# Motional narrowing of charge loss under telegraph leakage

## Problem

**Lecturer:** Take a model DRAM cell whose storage node leaks through one defect. The defect has a quiet and a leaky configuration. The node loses charge at the rate $I_0$ in the quiet one and $I_0+\Delta I$ in the leaky one. Both currents count as positive when stored charge is lost, and neither depends on the node voltage.

The retention test and the model have these data:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature | $T$ | 45 °C | given |
| Hold time | $t$ | 10 s | given |
| Correlation time of the defect | $t_c$ | 1 s | given |
| Quiet leakage | $I_0$ | 0.05 fA | assumed |
| Leakage step | $\Delta I$ | 0.2 fA | assumed |
| Free energy of the leaky configuration above the quiet one | $\Delta G$ | 25 meV | assumed |
| Storage capacitance, constant | $C_s$ | 10 fF | assumed |
| Largest voltage drop that still reads correctly | $V_m$ | 200 mV | assumed |

The defect switches at constant rates and obeys detailed balance. Writing the cell does not disturb it, so each hold begins with the defect in its stationary distribution.

1. Find the mean and standard deviation of the charge lost in one hold, and of the voltage drop.
2. Compare the standard deviation with that of a defect frozen during each hold.
3. Bound the probability that a hold fails, and compare it with the frozen case.

## Solution

**Student:** Why do you need a correlation time? The cell is leaky with some probability $p$. Can't I multiply the currents by the hold time and be done?

**Lecturer:** That gives the mean. Start with $p$. Let $k_u$ be the rate from quiet to leaky and $k_d$ the rate back. Detailed balance sets $k_u/k_d=e^{-\Delta G/k_BT}$, and the stationary state has $(1-p)k_u=pk_d$. Hence

$$p=\frac{k_u}{k_u+k_d}=\frac{1}{1+e^{\Delta G/k_BT}}.$$

The temperature is (45 + 273.15) K = 318.15 K, so $k_BT$ is 27.4 meV and $p$ is 0.287.

**Student:** Then the mean loss is $\langle Q\rangle=(I_0+p\,\Delta I)t$.

**Lecturer:** Yes. With units, the mean current is 0.05 fA + 0.287 × 0.2 fA = 0.107 fA. Over 10 s it removes 1.07 fC. Division by $C_s$ gives a mean drop of 107 mV.

**Student:** For the spread I see two outcomes. A quiet cell loses $I_0t$ and a leaky one loses $(I_0+\Delta I)t$. Isn't the standard deviation $\Delta I\,t\sqrt{p(1-p)}$?

**Lecturer:** It is, if the defect keeps its configuration through the hold. Let us find the probability of that. A configuration left at a constant rate $k$ survives for a time $t$ with probability $e^{-kt}$. We need the two rates, and they follow from $p$ and $t_c$.

Let $P(\tau)$ be the probability of the leaky configuration at time $\tau$. It obeys

$$\frac{dP}{d\tau}=k_u(1-P)-k_dP=-\frac{P-p}{t_c},\qquad \frac1{t_c}=k_u+k_d.$$

So $k_u=p/t_c$ and $k_d=(1-p)/t_c$. The probability that a hold contains no switch is

$$P_0=(1-p)\,e^{-pt/t_c}+p\,e^{-(1-p)t/t_c}.$$

The first term is 0.0406 and the second is 2.29 × 10⁻⁴. Together they give 0.0408. Every other hold contains a switch and ends with a loss strictly between your two values.

**Student:** So I need the whole distribution of the leaky time?

**Lecturer:** Not for the variance. Let $s(t')$ be 1 in the leaky configuration and 0 in the quiet one. Then

$$Q=I_0t+\Delta I\int_0^t s(t')\,dt'.$$

The first term is fixed. The variance of the second needs the covariance of $s$ at two times.

**Student:** Let me try. The equation for $P$ gives $P(\tau)=p+[P(0)-p]e^{-\tau/t_c}$. If the defect is leaky now, $P(0)=1$, and after a delay $\tau$ it is leaky with probability $p+(1-p)e^{-\tau/t_c}$.

**Lecturer:** Now multiply by the probability $p$ that it is leaky now. The product $s(t')s(t'')$ equals 1 when the defect is leaky at both times and 0 otherwise. Its mean is therefore $p^2+p(1-p)e^{-\tau/t_c}$, with $\tau=|t'-t''|$. Subtract $\langle s\rangle^2=p^2$:

$$\operatorname{cov}[s(t'),s(t'')]=p(1-p)\,e^{-|t'-t''|/t_c}.$$

**Student:** And the variance of the charge is this covariance integrated over both times?

**Lecturer:** Yes, multiplied by $\Delta I^2$. The integrand depends on the separation $\tau$. For $0<\tau<t$, the earlier time can lie anywhere in an interval of length $t-\tau$, and either of the two times can be the earlier one. This gives

$$\sigma_Q^2=2\,\Delta I^2p(1-p)\int_0^t(t-\tau)e^{-\tau/t_c}\,d\tau .$$

The two parts of the integral are

$$\int_0^t t\,e^{-\tau/t_c}d\tau=t\,t_c\left(1-e^{-t/t_c}\right),$$

$$\int_0^t \tau\,e^{-\tau/t_c}d\tau=t_c^2\left(1-e^{-t/t_c}\right)-t\,t_c\,e^{-t/t_c}.$$

Their difference is $t\,t_c-t_c^2(1-e^{-t/t_c})$. Therefore

$$\boxed{\sigma_Q^2=2\,\Delta I^2\,p(1-p)\,t_c^2\left[\frac{t}{t_c}-1+e^{-t/t_c}\right]}$$

The bracket is a pure number, and $\Delta I\,t_c$ is a charge, so the right side is a charge squared.

**Student:** My two-valued answer has disappeared. Shouldn't it come back for a slow defect?

**Lecturer:** Set $x=t/t_c$ and let $x\to0$. The expansion $e^{-x}=1-x+x^2/2-\dots$ turns the bracket into $x^2/2$ at leading order. Then

$$\sigma_Q^2\to\Delta I^2p(1-p)\,t^2,$$

which is your frozen result. In the same limit $P_0\to1$, so the distribution itself becomes two-valued.

For $x\to\infty$ the leading term of the bracket is $x$, and

$$\sigma_Q^2\to2\,\Delta I^2p(1-p)\,t_c\,t.$$

The variance now grows in proportion to time, as in diffusion.

**Student:** It still grows. Why call that narrowing?

**Lecturer:** Compare the spread with the frozen spread at the same hold time. The squared ratio is

$$\frac{\sigma_Q^2}{\sigma_{\rm frozen}^2}=\frac{2}{x^2}\left(x-1+e^{-x}\right)=2\int_0^1(1-v)\,e^{-xv}\,dv .$$

The last form follows from the substitution $\tau=vt$. For $0<v<1$ its integrand falls as $x$ rises, so the ratio falls too. Since $\sigma_{\rm frozen}/t=\Delta I\sqrt{p(1-p)}$ is constant, the spread $\sigma_Q/t$ of the time-averaged current falls with it. The charge spreads while the average current narrows.

**Student:** Then put in the numbers. I expect the exponential to matter little after ten correlation times.

**Lecturer:** Here $x$ = 10 s / 1 s = 10, and $e^{-x}$ is 4.54 × 10⁻⁵. The bracket is 9.0000. The charge scale is $\Delta I\,t_c$ = 0.2 fA × 1 s = 0.200 fC, and $p(1-p)$ is 0.204. So

$\sigma_Q$ = 0.200 fC × √(2 × 0.204 × 9.0000) = 0.384 fC.

Dividing by 10 fF gives a standard deviation of 38.4 mV in the voltage drop.

The frozen formula gives 0.904 fC, or 90.4 mV. Switching during the hold reduces the spread to 0.424 of the frozen one. The diffusive formula gives 0.404 fC, which is 1.05 times the full result. That difference comes mainly from the $-1$ in the bracket, since the exponential is smaller.

**Student:** I could have guessed the reduction. There are $t/t_c$ independent samples of the current, so the variance of its average drops by that factor.

**Lecturer:** Test the guess against the formula. An average of $N$ independent samples has variance $\Delta I^2p(1-p)/N$. Equating this to $\sigma_Q^2/t^2$ gives

$$N=\frac{x^2}{2\left(x-1+e^{-x}\right)}.$$

For this hold $N$ is 5.56, against your 10. At large $x$ it approaches $t/(2t_c)$. The factor 2 arises because the covariance extends to both sides of each instant. Divided by the variance $p(1-p)$ of $s$, it is $e^{-|t'-t''|/t_c}$, with an area of $t_c$ on each side.

**Student:** How does the spread change if I alter the hold time?

**Lecturer:** Keep the same currents, $p$ and $t_c$, and use the boxed formula:

| Hold time (s) | $\sigma_Q$ (fC) | Frozen spread (fC) | $\sigma_Q/t$ (fA) | $\sigma_Q/\sigma_{\rm frozen}$ |
|---|---|---|---|---|
| 0.1 | 0.00890 | 0.00904 | 0.0890 | 0.984 |
| 1 | 0.0776 | 0.0904 | 0.0776 | 0.858 |
| 10 | 0.384 | 0.904 | 0.0384 | 0.424 |
| 30 | 0.689 | 2.71 | 0.0230 | 0.254 |

Down the table, the second column rises and the last two fall.

The full $\sigma_Q$ is compared with the frozen and diffusive formulas in the plot against hold time, at fixed $\Delta I$ = 0.2 fA, $p$ = 0.287 and $t_c$ = 1 s. It follows the frozen line for short holds and the diffusive line for long ones. The two lines cross at $t=2t_c$, and the full result stays below both as it bends from one to the other.

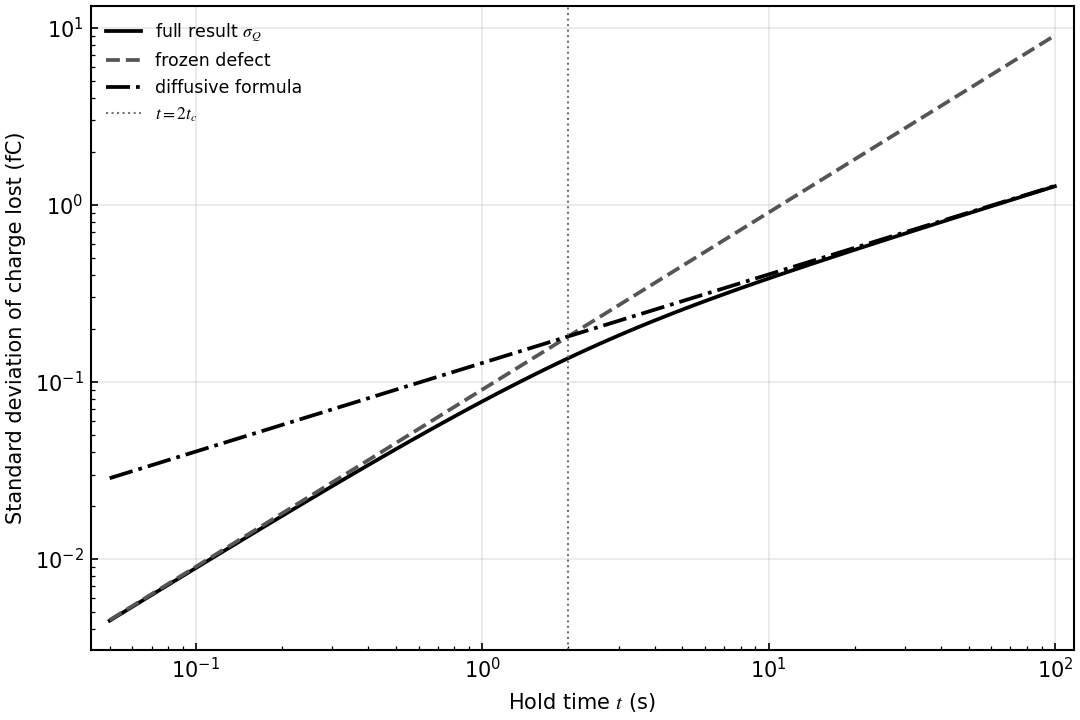

**Student:** The test reports pass or fail, though. What does a standard deviation tell me about that?

**Lecturer:** First take the frozen defect. A quiet hold drops the voltage by 50 mV, which passes. A leaky hold drops it by 250 mV, which exceeds the limit of 200 mV. The frozen cell therefore fails with probability $p$, or 0.287.

For the switching defect, the mean drop lies below the limit by $d=V_m-\langle V\rangle$ = 92.7 mV. Cantelli's inequality holds for any distribution with finite variance. With $\sigma_V=\sigma_Q/C_s$ and $d>0$ it gives

$$P(\text{fail})\le\frac{\sigma_V^2}{\sigma_V^2+d^2}.$$

**Student:** Can I use that without assuming a Gaussian?

**Lecturer:** Yes, the inequality needs the mean and variance, and we have both. The bound is 0.146, below the frozen failure probability of 0.287. For this model cell, switching during the hold lowers the failure probability although the mean loss is the same.

**Student:** So a faster defect with the same $p$ would lower the bound further?

**Lecturer:** Yes, at fixed currents and hold time. A smaller $t_c$ raises $x$ and lowers $\sigma_V$, while $d$ stays fixed. The bound can be written as $1/(1+d^2/\sigma_V^2)$, so it falls.

## Answers

1. The charge lost has mean 1.07 fC and standard deviation 0.384 fC. The voltage drop has mean 107 mV and standard deviation 38.4 mV.
2. The standard deviation is 0.424 of the frozen value.
3. The failure probability is at most 0.146, against 0.287 for the frozen defect.